We located the Wannier centre of a one-band model chain from Berry phases on uniform meshes of $N$ $k$-points. Each cell, of length $a=0.5$ nm, holds one orbital on two point-like sites $d=0.2$ nm apart, with no overlap between cells. The error against the true centre $\bar x$ falls nearly as $1/N^2$ (Fig. 1), and its slope measures the asymmetry of the density, the third central moment $\mu_3=\langle(x-\bar x)^3\rangle$:

$$x_N-\bar x\approx-\frac{G^2\mu_3}{6N^2},\qquad G=\frac{2\pi}{a}.$$

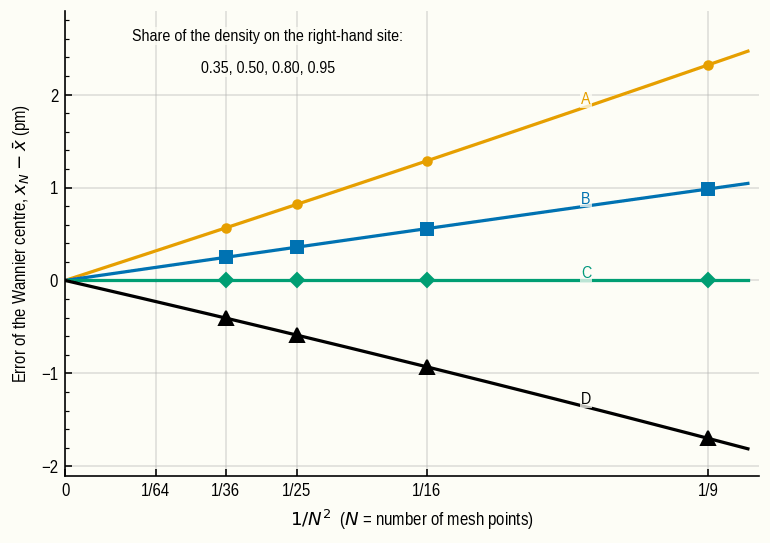

**Figure 1.** Error of the computed Wannier centre $x_N$ against $1/N^2$ for four densities. Markers: meshes with $N=3$ to 6. Lines: the exact model formula, continued between meshes. The shares are listed in ascending order, not in the order of the letters.

At $N=4$ the relation becomes a conversion factor: each picometre of error stands for $-6.1\times10^{-4}$ nm³ of $\mu_3$. Line D, read at $1/16$ as about $-0.9$ pm, gives $\mu_3\approx+5.5\times10^{-4}$ nm³. The positive sign means that the smaller part of the density lies on the right, which singles out the share 0.35. The other moments follow from the same vertical grid line; the neglected higher orders change them by less than 4%.

The two rising lines belong to the shares 0.80 and 0.95. For a share $q$ on the right, $\mu_3=q(1-q)(1-2q)d^3$, so the moment for 0.80 is 2.2 times as large as that for 0.95. The heights of the two lines at $1/16$ show this ratio and settle which is which. Moving more density to one site thus does not always increase the error. Nor does width set it: the equally split density has the largest standard deviation of the four, 100 pm, and its line shows what a wide but symmetric density costs in accuracy.